Question: How far can a photoacid anion wander if it is tied to the resist polymer?

I am modelling an electron-beam resist in which the sulfonate anion of the photoacid hangs on the polymer by a long ether spacer. I treat the spacer as a Gaussian chain of N segments of length b, with its far end fixed. A free anion has a mean-square displacement of 6Dt, which grows without limit. What replaces 6Dt for the tethered anion, how long does it take to reach its ceiling, and is that ceiling Nb² or 2Nb²?

Answer

For an anion whose tether is in equilibrium at t = 0,

⟨|r(t) − r(0)|²⟩ = 2Nb² [1 − exp(−t/τ)], with τ = Nb²/(3D).

The ceiling is 2Nb². The value Nb² belongs to a different start, with the anion placed at the anchor. Both follow from the derivation below.

Premises and conventions

The fixed end of the tether is the origin, and r = (x, y, z) is the position of the anion. Angle brackets denote averages, k_B is Boltzmann's constant and T is the temperature.

(a) The tether consists of N independent segment vectors. Each is isotropic and Gaussian with mean square length b², so b is the root-mean-square segment length.

(b) The tether has no friction of its own, and its conformations are in equilibrium for every momentary position of the anion. It then acts on the anion through its mean force.

(c) The film around the anion is uniform and at temperature T. Apart from the tether, it exerts on the anion a drag −ζ dr/dt and a random thermal force f(t). No other force acts.

(d) Inertia is neglected, so the forces on the anion balance at every moment.

(e) D is the diffusion coefficient the same anion would have in the same film without the tether. The Einstein relation gives D = k_BT/ζ.

(f) At t = 0, the start of the bake, the anion's position has its equilibrium distribution. The exposure that formed the acid left the tether intact.

The calculation follows the anion. The separate motion of the proton does not enter.

Step 1. Where the anion sits in equilibrium

The vector r is the sum of the N segment vectors. By isotropy, each segment has variance b²/3 along x. Variances of independent quantities add, so

⟨x²⟩ = Nb²/3.   (1)

The same holds for y and z, hence ⟨r²⟩ = Nb². A sum of independent Gaussian quantities is Gaussian, so the probability density of r is

P(r) = [3/(2πNb²)]^(3/2) exp[−3r²/(2Nb²)].   (2)

Step 2. The tether is a spring

With the anion held at r, the number of tether conformations, weighted by their probability, is proportional to P(r). The free energy of the tether is therefore

F(r) = −k_BT ln P(r) + constant = 3k_BT r²/(2Nb²) + constant.   (3)

The mean force on the anion is −∇F:

force = −κr, with κ = 3k_BT/(Nb²).   (4)

A second route gives the same constant. Represent each Gaussian segment by a spring of constant 3k_BT/b², whose Boltzmann factor reproduces the Gaussian of premise (a). The N segments are statistically alike and their sum is r, so each has the mean vector r/N. The last segment pulls on the anion with the mean force −(3k_BT/b²)(r/N), which is equation (4).

Step 3. Equation of motion

The balance of forces along x reads

ζ dx/dt = −κx + f(t).   (5)

The random force has zero mean and is independent of the starting position. The fluctuation–dissipation theorem for a drag without memory fixes its strength:

⟨f(s) f(s′)⟩ = 2ζk_BT δ(s − s′).   (6)

Components along different axes are uncorrelated. Dividing (5) by ζ gives

dx/dt = −x/τ + f(t)/ζ, with τ = ζ/κ.   (7)

Inserting ζ = k_BT/D and κ from (4),

τ = (k_BT/D) · Nb²/(3k_BT) = Nb²/(3D).   (8)

The thermal energy cancels. At fixed N and b, temperature acts on τ through D alone.

Step 4. Solving for the path

Multiply (7) by exp(t/τ) and move the spring term to the left. The left side becomes a total derivative:

d/dt [x exp(t/τ)] = exp(t/τ) f(t)/ζ.

Integrate from 0 to t and multiply by exp(−t/τ). With x₀ = x(0) and the abbreviation E = exp(−t/τ),

x(t) = x₀E + G(t),   (9)

G(t) = (1/ζ) ∫₀ᵗ exp[−(t − s)/τ] f(s) ds.   (10)

The first term is the memory of the starting point. The second is the accumulated effect of the thermal kicks, each fading as the spring pulls the anion back.

Step 5. Size of the thermal term

The mean of G is zero because the mean of f is zero. Squaring (10) produces a double integral over s and s′, and the delta function in (6) removes one of the two:

⟨G²⟩ = (2k_BT/ζ) ∫₀ᵗ exp[−2(t − s)/τ] ds
= 2D · (τ/2)(1 − E²)
= Dτ(1 − E²).

Equation (8) gives Dτ = Nb²/3, so

⟨G²⟩ = (Nb²/3)(1 − E²).   (11)

This agrees with equilibrium. If x₀ has the variance Nb²/3 of equation (1), then (9) gives ⟨x²(t)⟩ = (Nb²/3)E² + (Nb²/3)(1 − E²) = Nb²/3 at every t. The distribution stays as it was, while the individual anion moves about within it.

Step 6. Displacement from a known starting point

From (9), the displacement along x is

x(t) − x₀ = −x₀(1 − E) + G(t).

Square it and average over the thermal force. The cross term vanishes because G has zero mean and is independent of x₀. Adding the three axes, with r₀ = |r(0)|,

⟨|r(t) − r(0)|²⟩ at given r₀ = r₀²(1 − E)² + Nb²(1 − E²).   (12)

Step 7. Average over the starting points

By premise (f), ⟨r₀²⟩ = Nb². Averaging (12) gives

Nb²[(1 − E)² + (1 − E²)]
= Nb²(1 − E)[(1 − E) + (1 + E)]
= 2Nb²(1 − E).

Written out,

⟨|r(t) − r(0)|²⟩ = 2Nb² [1 − exp(−t/τ)], τ = Nb²/(3D).   (13)

This is the result stated at the top.

Why the ceiling is 2Nb² and not Nb²

Expand the square of the displacement:

⟨|r(t) − r(0)|²⟩ = ⟨r²(t)⟩ + ⟨r²(0)⟩ − 2⟨r(t)·r(0)⟩.

The first two terms are Nb² each. By (9), the last average is Nb²E, which tends to zero at long times. The start and the end then become uncorrelated positions in the same cloud, and each contributes Nb².

If the anion is instead placed at the anchor, r₀ = 0 and equation (12) becomes Nb²[1 − exp(−2t/τ)]. Its ceiling is Nb², because the start no longer contributes any spread. For a general known start the long-time value is Nb² + r₀².

Comparison with the free anion

Without the tether, κ = 0 and (5) integrates to x(t) − x₀ = (1/ζ)∫₀ᵗ f(s) ds. Equation (6) gives this displacement the mean square 2k_BTt/ζ = 2Dt. Three axes together give

⟨|r(t) − r(0)|²⟩ free = 6Dt.   (14)

Since 2Nb² = 6Dτ by (8), the tethered result can be written as 6Dτ[1 − exp(−t/τ)]. Divide by (14) and set u = t/τ:

tethered/free = [1 − exp(−u)]/u.   (15)

The right side is the average of exp(−v) over v from 0 to u. That function starts at 1 and falls, so its average is below 1 for every u > 0 and decreases as u grows. Four consequences follow.

• At short times, u → 0 and the ratio tends to 1. The anion starts out with 6Dt, as if it were free.

• At every later time, the tethered anion has the smaller mean-square displacement.

• At t = τ the free anion has reached 6Dτ = 2Nb², the tethered anion's ceiling. The tethered anion has then covered the fraction 1 − 1/e of that ceiling.

• At long times, the ratio tends to τ/t. The free value keeps growing in proportion to t, while the tethered one stands still.

The ceiling 2Nb² does not contain D. At fixed N and b, faster diffusion brings the anion to the ceiling sooner but does not raise it. Doubling N doubles both the ceiling and τ.

For the blur of a line edge, the displacement along the normal to the edge matters. By isotropy it has one third of the mean square: (2Nb²/3)[1 − exp(−t/τ)] for the tethered anion and 2Dt for the free one.

Numerical illustration: a sulfonate on a long ether spacer

Take a model spacer with an assumed N = 20 segments of assumed length b = 0.6 nm. Let the untethered sulfonate have an assumed diffusion coefficient D = 0.5 nm²/s at the bake temperature, and let the bake last 60 s. The numbers below belong to this model resist.

The mean square extension of the tether is

Nb² = 7.20 nm².

The relaxation time from (8) is

τ = Nb²/(3D) = 4.80 s.

The ceiling of the mean-square displacement is

2Nb² = 14.4 nm²,

which is a root-mean-square displacement of 3.79 nm.

Equations (13) and (14) give these mean-square displacements:

after 1 s: tethered 2.71 nm², free 3 nm²
after 10 s: tethered 12.6 nm², free 30 nm²
after 60 s: tethered 14.4 nm², free 180 nm²

At the end of the bake, the tethered anion falls short of its ceiling by the fraction exp(−t/τ) = 3.7 × 10⁻⁶. Its mean-square displacement is 0.0800 times that of the free anion.

All three curves start out together along 6Dt, but only the free one keeps rising; the tethered ones level off at 2Nb² for an equilibrium start and at Nb² for a start at the anchor. The plot shows the mean-square displacement against time on logarithmic axes, for N = 20, b = 0.6 nm and D = 0.5 nm²/s. The free line crosses the ceiling 2Nb² at t = τ.

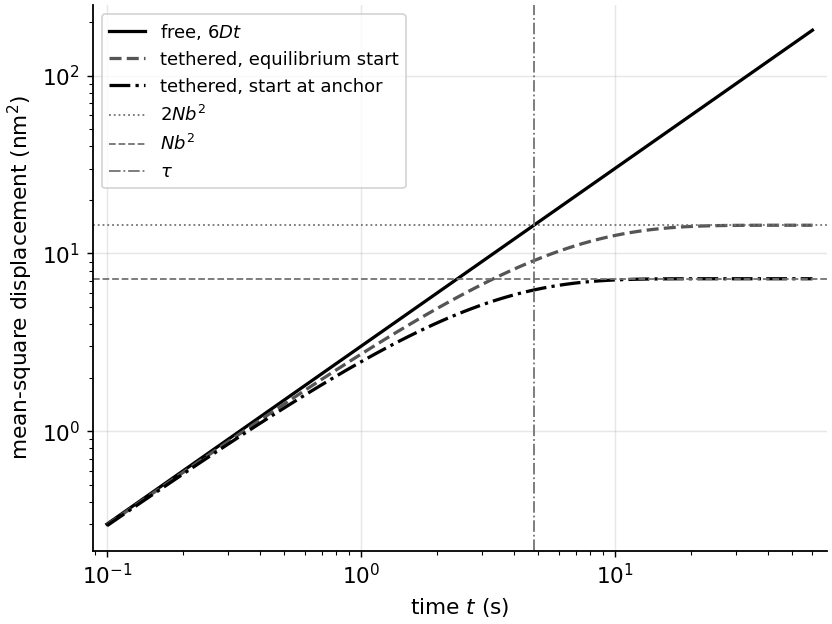

Along the normal to a line edge, the root-mean-square displacement after the bake is 2.19 nm for the tethered sulfonate and 7.75 nm for the free one.